# How a spin-Peierls transition responds to stiffness, coupling and exchange

## Question

Model for TiOCl, assumed throughout: independent spin-1/2 chains on a classical harmonic lattice. Two transition temperatures are set, 67 K and 91 K. The lower one is taken as the spin-Peierls temperature $T_{SP}$; the upper one serves as a target.

Per site, with staggered displacement $u$,

$$H=\sum_i\left[J+(-1)^i g u\right]\mathbf S_i\cdot\mathbf S_{i+1}+\tfrac12 N\kappa u^2 ,\qquad \delta=\frac{gu}{J}.$$

Here $g$ is the change of exchange per displacement and $\kappa$ the stiffness per site. One thing is changed at a time:

1. $\kappa$ falls by 10 %.
2. $g$ rises by 10 %.
3. $J$ rises by 10 %, with $g$ and $\kappa$ fixed.
4. $J$ and $g$ both rise by 10 %, with $\kappa$ fixed.
5. The Heisenberg exchange is replaced by XX exchange, and changes 1–4 are repeated.

What happens to $T_{SP}$, and to the gap $\Delta$ and displacement $u_0$ at zero temperature? Which change lifts $T_{SP}$ to 91 K?

**Premises.** $k_BT\ll J$, $\delta\ll1$, static lattice in mean field, continuous transition. The marginal coupling of the Heisenberg chain, the source of logarithmic factors, is set to zero.

## Reasoning first

- A softer lattice charges less for the distortion: $T_{SP}$ rises.
- A larger $g$ gives more magnetic energy per displacement: $T_{SP}$ rises. The sign of $g$ drops out, since $u\to-u$ restores it.
- A larger $J$ has two effects. It makes the spins stiffer against a given $gu$, but it also lengthens the thermal correlation length $\sim\hbar v/k_BT$, because the spin velocity $v$ grows with $J$. The scaling dimension decides which wins.

## Result for the Heisenberg chain

**Transition temperature.** The dimer operator $D_i=(-1)^i\mathbf S_i\cdot\mathbf S_{i+1}$ has scaling dimension $d=1/2$. At $T=0$ its correlation is $Ca/r$, with $r^2=x^2+v^2\tau^2$, lattice constant $a$ and a pure number $C$.

At temperature $T$ the conformal map to a cylinder replaces $1/r$ by

$$\frac{2\pi k_BT}{\hbar v}\,\frac{1}{|2\sinh(w/2)|},\qquad w=\frac{2\pi k_BT}{\hbar v}(x+iv\tau).$$

Integration over $x$ and $\tau$ gives the static susceptibility per site:

$$\chi=\frac{C}{\hbar v}\,\frac{\hbar v}{2\pi k_BT}\,I=\frac{CI}{2\pi k_BT},$$

$$I=\int_{-\infty}^{\infty}\!ds\int_0^{2\pi}\!dy\,\frac{1}{|2\sinh\frac{s+iy}{2}|}=\frac{\Gamma(1/4)^4}{2\pi}.$$

The velocity cancels, and $J$ with it. The free energy per site is $\tfrac12(\kappa-g^2\chi)u^2$ to second order, so the uniform chain becomes unstable at

$$k_BT_{SP}=\frac{CI}{2\pi}\,\frac{g^2}{\kappa}.$$

$T_{SP}$ is linear in the combined coupling $g^2/\kappa$, hence quadratic in $g$.

**Zero temperature.** Under a change of length scale by $b$, $\delta\to\delta\,b^{2-d}$. It reaches order one at $b\sim\delta^{-2/3}$. The gap scales as $J/b$ and the energy per site as $J/b^2$:

$$\Delta=BJ\delta^{2/3},\qquad e=-AJ\delta^{4/3},$$

with pure numbers $A,B>0$. For $\delta\to0$ the gain $\delta^{4/3}$ exceeds the elastic cost $\propto\delta^2$, so the uniform chain is unstable at $T=0$. Minimising $\tfrac12\kappa u^2-AJ^{-1/3}(gu)^{4/3}$ gives

$$u_0=\left(\tfrac43A\right)^{3/2}\frac{g^2}{J^{1/2}\kappa^{3/2}},\qquad \Delta=\tfrac43AB\,\frac{g^2}{\kappa}.$$

$\Delta$ and $T_{SP}$ therefore change by the same factor.

**Spectrum.** The dimerised chain maps to the sine-Gordon model with soliton gap $\Delta$. Its breathers lie at

$$\Delta_n=2\Delta\sin\frac{n\pi\xi}{2},\qquad n<\frac1\xi,\qquad \xi=\frac{d}{2-d}=\frac13 .$$

- $n=1$: $\Delta_1=\Delta$. With soliton and antisoliton it forms the triplet.
- $n=2$: $\Delta_2=\sqrt3\,\Delta$, a singlet.

Changes 1–4 leave the ratio $\sqrt3$ untouched.

## Result for the XX chain

Keep only the $x$ and $y$ parts of the exchange. The Jordan-Wigner transformation gives free fermions with energies $\pm\varepsilon_k$,

$$\varepsilon_k=J\sqrt{\cos^2k+\delta^2\sin^2k},$$

and lowest excitation $J\delta$. Now $d=1$ and $\xi=1$, so no breather exists. The energy gain per site is, to leading order,

$$\frac{J\delta^2}{2\pi}\left(\ln\frac4\delta-\frac12\right).$$

At temperature $T$ the magnetic free energy per site is

$$f=-\frac{2k_BT}{\pi}\int_0^{\pi/2}\ln\left(2\cosh\frac{\varepsilon_k}{2k_BT}\right)dk .$$

Its $\delta^2$ term balances the elastic term $\kappa J^2\delta^2/(2g^2)$ when

$$\frac{\pi\kappa J}{g^2}=\int_0^{\pi/2}\frac{\sin^2k}{\cos k}\tanh\frac{J\cos k}{2k_BT}\,dk\;\to\;\ln\left(\frac{4e^{\gamma-1}}{\pi}\frac{J}{k_BT}\right)$$

for $k_BT\ll J$, with Euler's constant $\gamma$. Hence the BCS-like form

$$k_BT_{SP}=\frac{4e^{\gamma-1}}{\pi}\,J\,e^{-L},\qquad L=\frac{\pi\kappa J}{g^2}.$$

For the comparison, assume $J/k_B=$ 600 K and choose $g^2/\kappa$ so that this chain also starts at 67 K. Then $L=$ 2.01.

## Calculation

Write $p$ for the fractional change. The factors multiplying $T_{SP}$ are:

| Change | Heisenberg | XX |
|---|---|---|
| 1. $\kappa$ down | $1/(1-p)$ | $e^{pL}$ |
| 2. $g$ up | $(1+p)^2$ | $e^{L[1-(1+p)^{-2}]}$ |
| 3. $J$ up | $1$ | $(1+p)\,e^{-pL}$ |
| 4. $J$ and $g$ up | $(1+p)^2$ | $(1+p)\,e^{L[1-(1+p)^{-1}]}$ |

With $p=$ 10 %:

| Change | $T_{SP}$, Heisenberg (K) | Factor on $\Delta$, Heisenberg | Factor on $u_0$, Heisenberg | $T_{SP}$, XX (K) |
|---|---|---|---|---|
| 1. $\kappa$ down | 74.4 | 1.11 | 1.17 | 81.9 |
| 2. $g$ up | 81.1 | 1.21 | 1.21 | 95.0 |
| 3. $J$ up | 67.0 | 1 | 0.953 | 60.3 |
| 4. $J$ and $g$ up | 81.1 | 1.21 | 1.15 | 88.5 |

**Reading the table.**

- Change 3 separates the two chains. In the Heisenberg chain $J$ drops out of $T_{SP}$ and $\Delta$, while $u_0$ shrinks as $J^{-1/2}$. In the XX chain $d\ln T_{SP}/d\ln J=1-L$, which is negative here: $T_{SP}$ falls.
- Change 1 acts more strongly on the XX chain, since $-d\ln T_{SP}/d\ln\kappa$ equals $L>1$ there and 1 in the Heisenberg chain.
- Change 4 equals change 2 for the Heisenberg $T_{SP}$, because $J$ drops out.

**Reaching the target of 91 K.** In the Heisenberg chain, either

- lower $\kappa$ by 26.4 %, or
- raise $g$ by 16.5 %.

No change of $J$ at fixed $g$ and $\kappa$ does it within the premises. In the XX chain, lowering $\kappa$ by 15.2 % suffices.

Changes 1 and 3, lowering $\kappa$ or raising $J$ with the other parameters fixed, are plotted for both chains against the fractional change $p$, starting from 67 K and, for the XX chain, from $J/k_B=$ 600 K. Lowering $\kappa$ reaches the target in both chains, at a smaller change in the XX chain. Raising $J$ leaves the Heisenberg $T_{SP}$ where it is and lowers that of the XX chain.

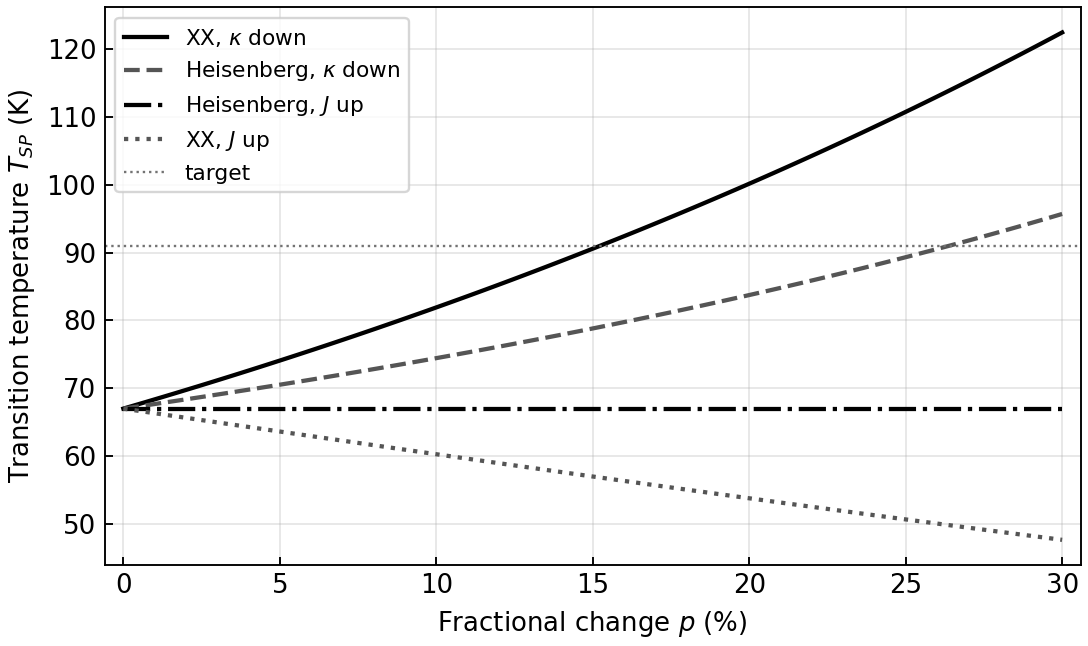

